# Burnett stress of Maxwell molecules, worked up to a heated sphere in thin nitrogen

**Conventions.** The pressure tensor is $P_{ij}=p\,\delta_{ij}+\sigma_{ij}$, so a positive $\sigma_{rr}$ adds to the push across a surface normal to $r$. Angle brackets on indices mean the symmetric traceless part. The peculiar velocity is $\mathbf c$ with $\langle\mathbf c\rangle=0$, the density is $\rho=mn$, and $R=k/m$, so $p=\rho RT$. I write $D=\partial_kv_k$ and $S_{ij}=\partial_{\langle i}v_{j\rangle}$. The gas is dilute, has no internal energy and feels no external force. The heat flux is $q_i=\tfrac12\rho\langle c^2c_i\rangle$.

## Problem 1. How fast do stress and heat flux relax?

For Maxwell molecules the product $g\,d\Sigma$ of relative speed and differential cross section depends on the deflection angle $\chi$ but not on $g$. Find the collisional decay rates of $\sigma_{ij}$ and $q_i$.

**Solution.** For a colliding pair I set $\mathbf G=(\mathbf c+\mathbf c_1)/2$ and $\mathbf g=\mathbf c-\mathbf c_1$. A collision keeps $\mathbf G$ and $|\mathbf g|$ and turns $\mathbf g$. The pair sums are

$$c_{\langle i}c_{j\rangle}+c_{1\langle i}c_{1j\rangle}=2G_{\langle i}G_{j\rangle}+\tfrac12g_{\langle i}g_{j\rangle},$$
$$c^2c_i+c_1^2c_{1i}=2\left(G^2+\tfrac14g^2\right)G_i+G_jg_jg_i .$$

Averaging over the azimuth multiplies $g_{\langle i}g_{j\rangle}$ by $P_2(\cos\chi)$, and $P_2-1=-\tfrac32\sin^2\chi$. Since $\langle\mathbf c\rangle=0$, the averages over independent partners are

$$\langle g_{\langle i}g_{j\rangle}\rangle=2\langle c_{\langle i}c_{j\rangle}\rangle,\qquad \langle G_jg_{\langle i}g_{j\rangle}\rangle=\tfrac23\langle c^2c_i\rangle .$$

With $B=\int\sin^2\chi\,g\,d\Sigma$ and a factor $\tfrac12$ against double counting of pairs,

$$\dot\sigma_{ij}\big|_{\rm coll}=-\tfrac34nB\,\sigma_{ij},\qquad \dot q_i\big|_{\rm coll}=-\tfrac12nB\,q_i .$$

I call the first rate $\nu=\tfrac34nB$. The heat flux decays at $\tfrac23\nu$. The same steps applied to the traceless third moment $m_{ijk}=\rho\langle c_{\langle i}c_jc_{k\rangle}\rangle$ give the rate $\tfrac32\nu$.

## Problem 2. The first iteration

Obtain $\sigma_{ij}$, $q_i$ and $m_{ijk}$ to first order in the gradients.

**Solution.** I multiply the Boltzmann equation by a function $\psi(\mathbf c)$ and integrate over velocities:

$$\frac{d(\rho\langle\psi\rangle)}{dt}+\rho\langle\psi\rangle D+\partial_k(\rho\langle\psi c_k\rangle)+\rho\left\langle\frac{\partial\psi}{\partial c_j}\left(\frac{dv_j}{dt}+c_k\partial_kv_j\right)\right\rangle=\text{collisions},$$

where $d/dt$ follows the flow. The choice $\psi=c_{\langle i}c_{j\rangle}$ gives

$$\frac{d\sigma_{ij}}{dt}+\sigma_{ij}D+2\sigma_{k\langle i}\partial_kv_{j\rangle}+\tfrac45\partial_{\langle i}q_{j\rangle}+\partial_km_{ijk}+2pS_{ij}=-\nu\sigma_{ij}.\tag{1}$$

The factor $\tfrac45$ comes from the vector part of the third moment, $\tfrac25(q_i\delta_{jk}+q_j\delta_{ik}+q_k\delta_{ij})$.

To first order the left side is evaluated with a Maxwellian. Equation (1) then leaves $2pS_{ij}=-\nu\sigma_{ij}$, so

$$\sigma^{(1)}_{ij}=-2\mu S_{ij},\qquad \mu=\frac p\nu=\frac{4kT}{3B}.$$

Hence $\mu\propto T$, and $s\equiv d\ln\mu/d\ln T=1$.

For $\psi=\tfrac12c^2c_i$ the Maxwellian gives $\tfrac12\rho\langle c^2c_ic_j\rangle=\tfrac52pRT\,\delta_{ij}$, and the Euler equation gives $dv_i/dt=-\partial_ip/\rho$. The left side is

$$\partial_i\left(\tfrac52pRT\right)-\tfrac52RT\,\partial_ip=\tfrac52pR\,\partial_iT .$$

Division by $-\tfrac23\nu$ yields

$$q_i^{(1)}=-\tfrac{15}4\mu R\,\partial_iT .$$

For the traceless third moment each Maxwellian term contains a Kronecker delta in two of the indices $i,j,k$, or an odd moment. All of them drop out, so $m^{(1)}_{ijk}=0$.

## Problem 3. The part of the second-order stress that comes from temperature

Insert the first-order heat flux into (1) and isolate the stress it produces.

**Solution.** The term $2pS_{ij}$ is already balanced by $\sigma^{(1)}$. The second-order remainder due to heat flux is

$$\sigma^{(2,T)}_{ij}=-\frac\mu p\,\frac45\,\partial_{\langle i}q^{(1)}_{j\rangle}=\frac{3\mu R}{p}\,\partial_{\langle i}\left(\mu\,\partial_{j\rangle}T\right).$$

With $R/p=1/(\rho T)$ and $\partial_i\mu=s\mu\,\partial_iT/T$ this becomes

$$\sigma^{(2,T)}_{ij}=\frac{3\mu^2}{\rho T}\,\partial_{\langle i}\partial_{j\rangle}T+\frac{3s\mu^2}{\rho T^2}\,\partial_{\langle i}T\,\partial_{j\rangle}T .\tag{2}$$

No product of $\partial_ip$ and $\partial_jT$ appears.

## Problem 4. The part that comes from flow, and the six coefficients

Insert $\sigma^{(1)}$ into (1) and sort the result into the Burnett form

$$\begin{aligned}\sigma^{(2)}_{ij}={}&\frac{\mu^2}{p}\left[w_1DS_{ij}+w_2\left(\frac{d_0S_{ij}}{dt}-2(\partial_{\langle i}v_k)S_{j\rangle k}\right)+w_6S_{k\langle i}S_{j\rangle k}\right]\\&+\frac{\mu^2}{\rho T}\left[w_3\partial_{\langle i}\partial_{j\rangle}T+\frac{w_4}{p}\partial_{\langle i}p\,\partial_{j\rangle}T+\frac{w_5}{T}\partial_{\langle i}T\,\partial_{j\rangle}T\right].\end{aligned}$$

Here $d_0/dt$ is the derivative along the flow with time derivatives replaced through the Euler equations.

**Solution.** The Euler energy equation gives $d_0T/dt=-\tfrac23TD$. Therefore

$$\frac{d_0\sigma^{(1)}_{ij}}{dt}=\tfrac43s\mu DS_{ij}-2\mu\frac{d_0S_{ij}}{dt},$$

and (1) gives the flow part

$$\sigma^{(2,v)}_{ij}=\frac{\mu^2}{p}\left[\left(2-\tfrac43s\right)DS_{ij}+2\frac{d_0S_{ij}}{dt}+4S_{k\langle i}\partial_kv_{j\rangle}\right].$$

The last term has the derivative index contracted with $S$, while the Burnett form has the velocity index contracted. I exchange them with $\partial_kv_j=2S_{kj}+\tfrac23D\delta_{kj}-\partial_jv_k$:

$$4S_{k\langle i}\partial_kv_{j\rangle}=8S_{k\langle i}S_{j\rangle k}+\tfrac83DS_{ij}-4(\partial_{\langle i}v_k)S_{j\rangle k}.$$

Collecting terms and adding (2):

| coefficient | form in $s$ | value at $s=1$ |
|---|---|---|
| $w_1$ | $\tfrac43(\tfrac72-s)$ | $10/3$ |
| $w_2$ | $2$ | $2$ |
| $w_3$ | $3$ | $3$ |
| $w_4$ | $0$ | $0$ |
| $w_5$ | $3s$ | $3$ |
| $w_6$ | $8$ | $8$ |

The letter $s$ records where the temperature dependence of $\mu$ enters. The collision rates of Problem 1 belong to $s=1$.

## Problem 5. A check on uniform shear

Take $v_x=\gamma y$ with uniform $n$ and $T$. Compare the Burnett normal stresses with a direct solution of the moment equations.

**Solution.** Here $D=0$ and $d_0S_{ij}/dt=0$. The terms in $w_2$ and $w_6$ give

$$\sigma_{xx}=\frac43\frac{\mu^2\gamma^2}{p},\qquad \sigma_{yy}=\sigma_{zz}=-\frac23\frac{\mu^2\gamma^2}{p}.$$

For the direct solution, $q_i$ and $m_{ijk}$ vanish and $\nu$ is constant. The moment equations are

$$\dot p=-\tfrac23\gamma P_{xy},\qquad \dot P_{yy}=-\nu(P_{yy}-p),\qquad \dot P_{xy}=-\gamma P_{yy}-\nu P_{xy}.$$

I let every component grow as $e^{\lambda\nu t}$. Elimination gives

$$\lambda(1+\lambda)^2=\frac23\frac{\gamma^2}{\nu^2},\qquad \frac{\sigma_{yy}}p=-\frac{\lambda}{1+\lambda}.$$

For small $\gamma/\nu$ this tends to $-\tfrac23\gamma^2/\nu^2$. Since $\mu=p/\nu$, it is the Burnett value.

## Problem 6. Thermal stress around a heated sphere

A sphere of radius $a=$ 1 mm sits in nitrogen at 100 Pa. Far away the gas is at $T_0=$ 300 K; at the surface the gas is at $T_s=$ 330 K. Find the thermal stress, first for weak heating and then with the temperature dependence of $\mu$ kept.

**Model.** I treat the gas as Maxwell molecules of mass 28 amu without internal energy, with an assumed viscosity $\mu_0=$ 1.8 × 10⁻⁵ Pa s at $T_0$. The numbers below belong to this model. With the convention $\ell=(\mu_0/p)\sqrt{\pi RT_0/2}$ the mean free path is 67.3 µm, so $\ell/a=$ 0.0673. I use the gradient expansion as a premise and leave out the kinetic layer at the wall. Values at $r=a$ are the bulk solution continued to the surface.

**The gas can rest.** In a steady, spherically symmetric state mass conservation makes $r^2\rho v_r$ constant, and the impermeable surface sets that constant to zero. Then $\sigma^{(1)}=0$, and (2) is the whole stress to second order. The pressure is uniform to leading order.

**Weak heating.** To first order in $\Delta T=T_s-T_0$ the stress is

$$\sigma_{ij}=\frac{3\mu_0^2}{\rho_0 T_0}\,\partial_{\langle i}\partial_{j\rangle}T .$$

The heat balance is $\nabla^2T=0$, with solution $T=T_0+\Delta T\,a/r$. Its second radial derivative is $2\Delta T\,a/r^3$, and hence

$$\sigma_{rr}=\frac{6\mu_0^2R\,\Delta T}{p}\,\frac a{r^3},\qquad \sigma_{\theta\theta}=\sigma_{\varphi\varphi}=-\tfrac12\sigma_{rr}.$$

Radial force balance reads

$$\frac{dp}{dr}+\frac{d\sigma_{rr}}{dr}+\frac{3\sigma_{rr}}r=0 .$$

A stress proportional to $r^{-3}$ drops out of it. At this order the thermal stress loads the surface but exerts no force on the bulk gas.

**Finite heating.** With $\mu=\mu_0T/T_0$ the first-order heat balance $\nabla\cdot(\mu\nabla T)=0$ makes $T^2$ harmonic:

$$T=T_0\sqrt{1+\beta\frac ar},\qquad \beta=\frac{T_s^2}{T_0^2}-1 .$$

The two terms of (2) combine into $\tfrac32\,\mu_0^2R\,T\,\partial_{\langle i}\partial_{j\rangle}T^2/(pT_0^2)$, so

$$\sigma_{rr}=\sigma_*\,\beta\,\frac{a^3}{r^3}\sqrt{1+\beta\frac ar},\qquad \sigma_*=\frac{3\mu_0^2RT_0}{pa^2}.$$

For small $\Delta T$, $\beta\to2\Delta T/T_0$ and the weak-heating formula returns.

The finite-heating stress at the surface pulls away upward from the straight weak-heating line as $T_s$ rises. Both formulas are plotted at $r=a$ against $T_s$, with $a=$ 1 mm, $p=$ 100 Pa, $T_0=$ 300 K and $\mu_0=$ 1.8 × 10⁻⁵ Pa s held fixed. Near $T_0$ the two curves merge.

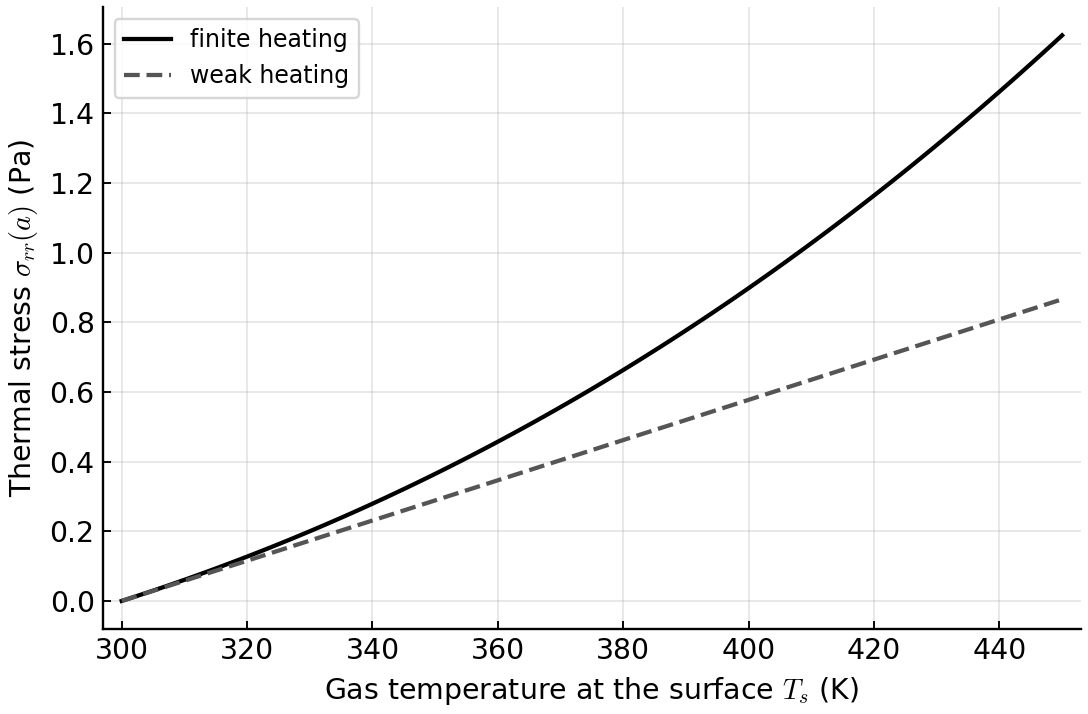

| place | weak heating, $\sigma_{rr}$ (Pa) | finite heating, $\sigma_{rr}$ (Pa) |
|---|---|---|
| $r=a$ | 0.173 | 0.200 |
| $r=2a$ | 0.0216 | 0.0239 |

The point $r=2a$ lies more than ten mean free paths from the surface.

The factor $\sqrt{1+\beta a/r}$ now leaves a remainder in the force balance, which a pressure correction must carry. Integrating inward from infinity with $u=a/r$,

$$p(\infty)-p(a)=\sigma_*\beta\int_0^1\frac{\beta u^3}{2\sqrt{1+\beta u}}\,du .$$

This is 0.00442 Pa, less than a twentieth of the surface stress. The model gas therefore pushes on each part of the sphere with a normal stress that exceeds the far pressure by $\sigma_{rr}(a)-[p(\infty)-p(a)]=$ 0.196 Pa. By symmetry the net force on the sphere is zero.